# How sharp is the upper edge? A letter on the three-halves law

Dear colleague,

The three-halves law for the sputter loss of your SiO₂ stop layer assumes that all ions arriving at the same phase of the bias carry the same energy. If they instead have a random energy spread of standard deviation $s$, the loss is multiplied, to first order, by

$$1+\frac{3s^2}{8d^2},$$

where $d$ is the height of the upper energy edge above the sputter threshold. For the model case below this adds 9.38 % to the loss. It also makes the threshold that you would extract from a fit come out too low. Here is the derivation, beginning with the place where the assumption enters.

## The law with a sharp edge

Let Ar⁺ ions reach the stop layer at a rate that is constant over the bias period. Measure the phase $\varphi$ from the crest of the modulation, so that the ion energy is

$$E(\varphi)=E_b+d-\frac{W}{2}(1-\cos\varphi).$$

Here $W$ is the full width of the modulation, from lowest to highest energy, and $E_b$ is the threshold of the bare stop layer. The yield counts SiO₂ formula units removed per ion:

$$Y(E)=A\left(\sqrt{E}-\sqrt{E_b}\right)\ \text{for}\ E>E_b,\qquad Y(E)=0\ \text{otherwise}.$$

Take $d>0$, with $d\ll W$ and $d\ll E_b$. Ions then sputter during a short window around the crest. Inside it, two expansions apply:

$$E-E_b\simeq d-\frac{W\varphi^2}{4},\qquad Y\simeq\frac{A}{2\sqrt{E_b}}\,(E-E_b).$$

The window closes where the excess energy vanishes, at $\varphi=\pm2\sqrt{d/W}$. The integral of the excess energy over it is

$$\int_{-2\sqrt{d/W}}^{2\sqrt{d/W}}\left(d-\frac{W\varphi^2}{4}\right)d\varphi=\frac{8\,d^{3/2}}{3\sqrt W}.$$

Dividing by the period $2\pi$ and multiplying by $A/(2\sqrt{E_b})$ gives the mean yield

$$\bar Y_0=C\,d^{3/2},\qquad C=\frac{2A}{3\pi\sqrt{E_bW}}.$$

The exponent has two sources. The window has a length proportional to $d^{1/2}$, and the mean excess energy inside it is proportional to $d$.

The assumption entered when I wrote $E(\varphi)$ as a single number. That gave the window two definite ends and the energy distribution a definite upper edge.

## Letting the energy spread

Now let an ion that arrives at phase $\varphi$ have the energy $E(\varphi)+\xi$. The random part $\xi$ is independent of the phase and has

$$\langle\xi\rangle=0,\qquad \langle\xi^2\rangle=s^2.$$

Two conventions matter here. The height $d$ belongs to the mean energy at the crest, so a nonzero mean of $\xi$ would be absorbed into $d$. The width $W$ belongs to the periodic part of the energy alone, without the random part.

Take the average over the phase first, at fixed $\xi$. All energies are then shifted by the same amount, and the crest stands at $d+\xi$ above threshold. The previous calculation applies with $d$ replaced by $d+\xi$, as long as this sum is also small compared with $W$ and $E_b$. If $d+\xi$ is negative, no ion of that group sputters. Averaging over $\xi$ afterwards gives

$$\bar Y=C\left\langle(d+\xi)_+^{3/2}\right\rangle,$$

where the subscript $+$ means that negative values of the bracket are replaced by zero.

For a spread that is narrow compared with $d$, expand the power about $\xi=0$:

$$(d+\xi)^{3/2}=d^{3/2}\left[1+\frac{3\xi}{2d}+\frac{3\xi^2}{8d^2}-\frac{\xi^3}{16d^3}+\frac{3\xi^4}{128d^4}+\dots\right].$$

The linear term averages to zero. The quadratic term gives the first correction:

$$\boxed{\bar Y\simeq\frac{2A\,d^{3/2}}{3\pi\sqrt{E_bW}}\left(1+\frac{3s^2}{8d^2}\right)}$$

The sign follows from the curvature of the three-halves power. An ion group shifted upwards gains more yield than a group shifted downwards by the same amount loses.

If the distribution of $\xi$ is symmetric and confined to $|\xi|<d$, the series converges and its odd terms average to zero. The even coefficients beyond the constant are all positive, so in that case the boxed expression is a lower bound on $C\langle(d+\xi)_+^{3/2}\rangle$. For a Gaussian the series is asymptotic as $s/d\to0$: the contributions from $|\xi|>d/2$ vanish faster than any power of $s/d$.

### What the extra term counts

The added yield can be written without reference to the three-halves power. With a sharp edge, the density of arrival energies at threshold is, for $d\ll W$,

$$f(E_b)\simeq\frac{1}{\pi\sqrt{Wd}}.$$

The added yield is then

$$\bar Y-\bar Y_0\simeq\frac{s^2}{2}\,\frac{A}{2\sqrt{E_b}}\,f(E_b)=\frac{A\,s^2}{4\pi\sqrt{E_bWd}}.$$

So the correction comes from ions near threshold. Well above it the linearised yield is a straight line, and a symmetric spread leaves its average unchanged. At the threshold the yield has a kink, and there the spread adds yield. As the edge is lowered towards $E_b$, the density $f(E_b)$ grows while $\bar Y_0$ falls, which is why the relative correction grows as $1/d^2$.

## The size for your stop layer

I use a model of the stop layer under Ar⁺ bombardment, so the numbers below belong to the model. The assumed threshold is $E_b=$ 50 eV, and the assumed yield scale is $q=A\sqrt{E_b}=$ 0.15. The bias is set to a full width $W=$ 20 eV, with its mean upper edge $d=$ 2 eV above threshold. For the random part I assume a Gaussian with $s=$ 1 eV.

In terms of $q$, the law with a sharp edge reads

$$\bar Y_0=\frac{2q}{3\pi}\,\frac{d}{E_b}\sqrt{\frac dW}.$$

It gives 4.03 × 10⁻⁴ formula units per ion. The first correction raises this by 9.38 %, to 4.40 × 10⁻⁴. For an ion fluence of 10¹⁷ cm⁻², the spread removes an additional 3.77 × 10¹² formula units per cm², on top of the 4.03 × 10¹³ per cm² of the sharp edge.

### Is the first correction enough?

For a Gaussian, the average $\langle(d+\xi)_+^{3/2}\rangle/d^{3/2}$ depends on the ratio $d/s$ alone. Integrating it numerically gives the last column of this table. Both columns show the increase over the sharp-edge yield.

| $d/s$ | first correction, % | Gaussian average, % |
|---:|---:|---:|
| 1 | 37.5 | 40.5 |
| 2 | 9.38 | 10.0 |
| 3 | 4.17 | 4.28 |
| 4 | 2.34 | 2.37 |

Your model case is the row $d/s=2$.

At $d=0$ the expansion in $s/d$ has no meaning, but the Gaussian average can be done in closed form:

$$\bar Y(d=0)=C\,s^{3/2}\,\frac{2^{3/4}\,\Gamma(5/4)}{2\sqrt\pi}.$$

With the assumed parameters this is 6.12 × 10⁻⁵ formula units per ion. The sharp-edge law gives zero there. Placing the mean edge exactly at the threshold therefore does not stop the loss in this model.

### Could the finite height of the edge hide the effect?

The three-halves law also rests on $d$ being small, so I checked that this second approximation does not cancel the correction. Return to a sharp edge, and let $u$ be the distance of an ion's energy below it. The average over the phase becomes

$$\bar Y_{\rm sharp}=\int_0^d\frac{A\left(\sqrt{E_b+d-u}-\sqrt{E_b}\right)}{\pi\sqrt{u(W-u)}}\,du.$$

Keep one more term in each expansion:

$$\frac1{\sqrt{W-u}}\simeq\frac1{\sqrt W}\left(1+\frac u{2W}\right),$$

$$\sqrt{E_b+d-u}-\sqrt{E_b}\simeq\frac{d-u}{2\sqrt{E_b}}\left(1-\frac{d-u}{4E_b}\right).$$

With the weight $(d-u)/\sqrt u$ of the leading term, the mean of $u$ is $d/5$ and the mean of $d-u$ is $4d/5$. Hence

$$\bar Y_{\rm sharp}\simeq\bar Y_0\left(1+\frac d{10W}-\frac d{5E_b}\right).$$

The two terms have opposite signs. Together they change the model yield by 0.200 %, which is less than a tenth of the first correction from the spread.

As a last check, I replaced $d$ by $d+\xi$ in the integral for $\bar Y_{\rm sharp}$ and averaged it over the Gaussian numerically, up to $\xi=8s$. This keeps the square-root yield and the cosine without expansion. The result is 4.44 × 10⁻⁴ formula units per ion, to be compared with 4.40 × 10⁻⁴ from the boxed formula.

## What it does to your fit

Suppose you shift the mean ion energy at constant $W$ and plot $\bar Y^{2/3}$ against the energy of the upper edge. With a sharp edge, the three-halves law gives a straight line that reaches zero at $E_b$. With the spread, to the same order as before,

$$\bar Y^{2/3}\simeq C^{2/3}\left(d+\frac{s^2}{4d}\right).$$

The plot is now curved. A tangent drawn at the height $d$ meets zero below $E_b$, by the amount

$$\Delta\simeq\frac{s^2}{2d}.$$

This follows from the value of the bracket, $d+s^2/(4d)$, and its slope, $1-s^2/(4d^2)$, kept to order $s^2$. In the model case $\Delta$ is 0.250 eV.

There is also a form without the expansion in $s/d$. The derivative of $\langle(d+\xi)_+^{3/2}\rangle$ with respect to $d$ is $\tfrac32\langle(d+\xi)_+^{1/2}\rangle$, so the tangent meets zero below $E_b$ by

$$\Delta=\frac{\left\langle(d+\xi)_+^{3/2}\right\rangle}{\left\langle(d+\xi)_+^{1/2}\right\rangle}-d.$$

For the Gaussian this gives 0.293 eV. A threshold read from the tangent is too low by that amount, although the model's $E_b$ has not moved.

Where does the tangent place the threshold? The figure shows $(\bar Y/C)^{2/3}$ against the height of the mean upper edge, for a sharp edge and for a Gaussian spread with $s=$ 1 eV, together with the tangent drawn at $d=$ 2 eV. The spread turns the corner at $E_b$ into a rounded foot, and the tangent meets zero to the left of that corner.

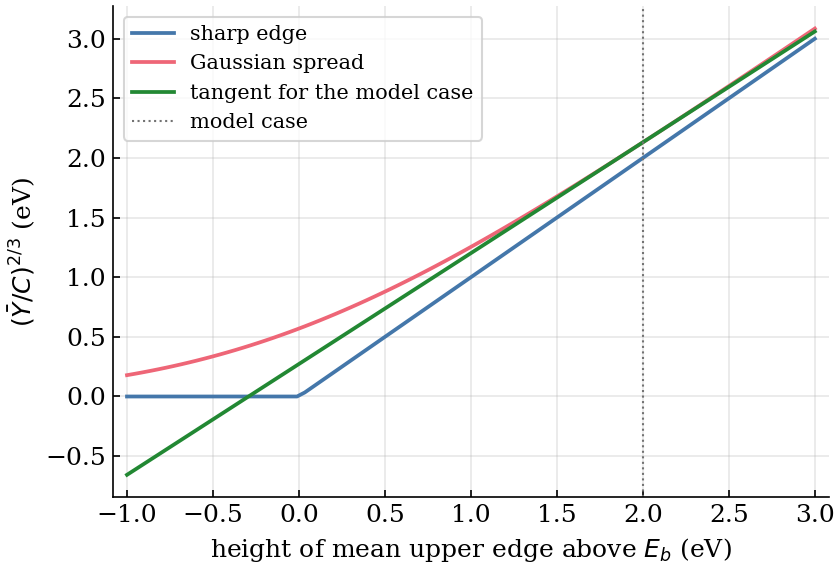

A plot of $\ln\bar Y$ against $\ln d$, with $E_b$ known, shows the same effect in its slope:

$$\frac{d\ln\bar Y}{d\ln d}\simeq\frac32-\frac{3s^2}{4d^2}.$$

In the model case the slope is 1.31 in place of 3/2. A slope below 3/2 near threshold is thus compatible with the square-root yield and a sinusoidal modulation, once the edge has a spread.

## Choosing the edge

Two rules follow for setting the bias.

1. **To keep the loss at its sharp-edge value**, lower the mean edge. The condition is that $d'+s^2/(4d')$ equals the old $d$, so to first order the edge must come down by $s^2/(4d)$. In the model case that is 0.125 eV.

2. **To use the sharp-edge law within a relative tolerance $\tau$**, require the first correction to stay below it:

$$s<d\sqrt{\frac{8\tau}{3}}.$$

For $\tau=$ 5 % and the model's $d$, the spread must stay below 0.730 eV. The assumed spread of 1 eV exceeds this limit, so at that tolerance the model stop layer needs the corrected law.

The quantity to measure alongside the edge energy is therefore $s$, the random spread at fixed bias phase. The total width of the ion energy distribution does not replace it, because that width also contains the periodic part $W$.